## Which change lowers the threading density of InSb on GaAs most?

I model an InSb film on GaAs by

$$\frac{d\rho}{dh}=-A\rho-K\rho^2,$$

where $\rho$ is the number of threading dislocations per unit area at height $h$. It starts from $\rho_0$ = 10¹⁰ cm⁻² at $h=0$, and the film ends at $h$ = 3 µm. I assume a first-order loss coefficient $A$ = 0.2 µm⁻¹ and a pair-reaction coefficient $K$ = 50 nm.

How does the surface density respond if I change $\rho_0$ tenfold, double $K$, $A$ or $h$, or switch off $A$?

## Answer

Take $A$ and $K$ positive and constant, with no new dislocations generated. Since both coefficients are assumed, the numbers below belong to the model.

**Signs**

The reciprocal $u=1/\rho$ obeys the linear equation $du/dh=Au+K$, so

$$\frac1\rho=\frac{e^{Ah}}{\rho_0}+K\int_0^h e^{As}\,ds,\tag{1}$$

$$\rho=\frac{A}{(A/\rho_0+K)\,e^{Ah}-K}.\tag{2}$$

The right side of (1) grows with $A$, $K$ and $h$ and falls with $\rho_0$. Raising $A$, $K$ or $h$ therefore lowers the density, and raising $\rho_0$ raises it.

**Sizes by reasoning**

Let $w$ be the first term's share of (1):

$$w=\frac{\rho\,e^{Ah}}{\rho_0}=\frac{1}{1+(K\rho_0/A)(1-e^{-Ah})}.$$

Your film has $\rho$ = 4.47 × 10⁸ cm⁻² and $w$ = 0.0814. A prime marks the density after a change.

*Initial density.* Multiplying $\rho_0$ by $\lambda$ divides the first term by $\lambda$:

$$\frac{\rho'}{\rho}=\frac{1}{1-w+w/\lambda}.$$

Small $w$ means a weak response to raising $\rho_0$: even $\lambda\to\infty$ raises $\rho$ by no more than the factor $1/(1-w)$ = 1.09.

*Pair reactions.* Doubling $K$ doubles the second term, giving $\rho'/\rho=1/(2-w)$, slightly above one half. This beats a tenfold cut in $\rho_0$ when $2-w>1+9w$, that is, when $w<1/10$. Your film meets that condition.

*First-order loss.* Doubling $A$ multiplies the first term by $e^{Ah}$ and the integrand by $e^{As}\le e^{Ah}$. Hence $\rho'/\rho$ lies between $e^{-Ah}$ = 0.549 and 1.

*Thickness.* Equation (2) is unchanged when $A$ and $K$ are multiplied by a common factor and $h$ is divided by it. Doubling $h$ thus equals doubling $A$ and $K$ together, and it beats doubling either alone.

*No first-order loss.* As $A\to0$ the integral in (1) tends to $h$, so the density rises to

$$\rho=\frac{\rho_0}{1+K\rho_0h}.\tag{3}$$

**Sizes by calculation**

Equations (2) and (3) give:

| Change | $\rho'$ (cm⁻²) | $\rho'/\rho$ |
|---|---|---|
| $\rho_0\to10\rho_0$ | 4.82 × 10⁸ | 1.08 |
| $\rho_0\to\rho_0/10$ | 2.58 × 10⁸ | 0.577 |
| $K\to2K$ | 2.33 × 10⁸ | 0.521 |
| $A\to2A$ | 3.09 × 10⁸ | 0.692 |
| $h\to2h$ | 1.63 × 10⁸ | 0.365 |
| $A\to0$ | 6.25 × 10⁸ | 1.40 |

Of these changes, doubling the thickness lowers the density most. A tenfold cleaner start does not even halve it.

Thickness is compared with $\rho_0$, $K$ and $A$ in the plot, which shows $\rho'/\rho$ from (2) when one of the four is multiplied by $\lambda$ and the others keep your values ($\rho_0$ = 10¹⁰ cm⁻², $K$ = 50 nm, $A$ = 0.2 µm⁻¹, $h$ = 3 µm). The thickness curve lies lowest for every $\lambda>1$, while the $\rho_0$ curve flattens toward 1.09. Raising $K$ does more than raising $A$ at $\lambda=2$, but the order reverses at larger factors because $A$ acts through the exponential.

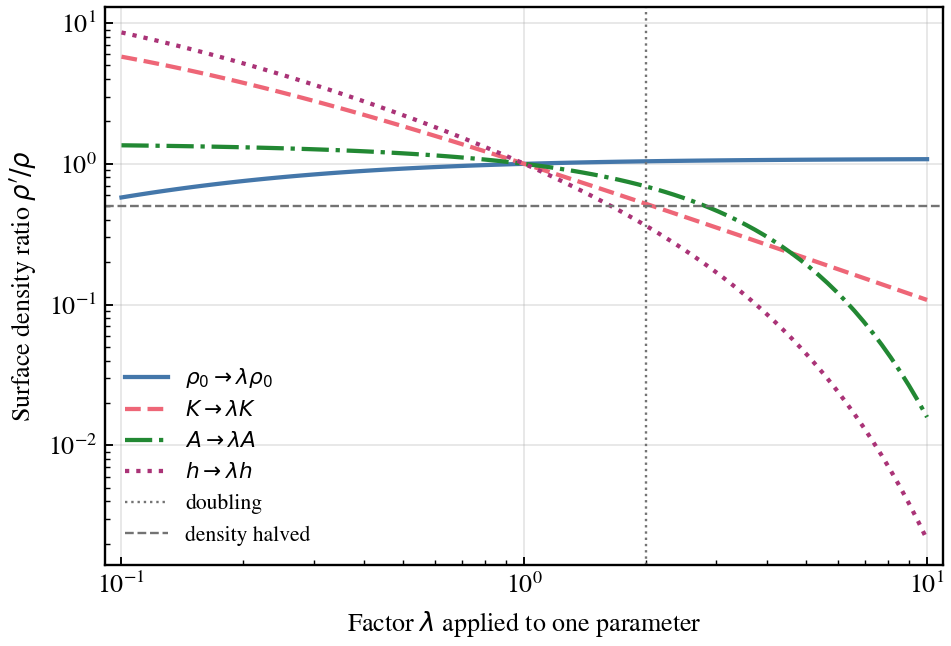

**Does a thick film forget its start?**

Differentiating (1) gives $\partial\ln\rho/\partial\ln\rho_0=w$, so $w$ measures the memory of $\rho_0$.

For $A=0$, $w=1/(1+K\rho_0h)$ tends to zero with thickness. Once $K\rho_0h\gg1$, equation (3) becomes $\rho\simeq1/(Kh)$, independent of $\rho_0$, and doubling the thickness halves the density.

For $A>0$ and $Ah\gg1$, equation (2) instead gives

$$\rho\simeq\frac{A\rho_0}{A+K\rho_0}\,e^{-Ah}.$$

The decay is then exponential, and the memory levels off at $w=A/(A+K\rho_0)$, which is 0.0385 for your parameters.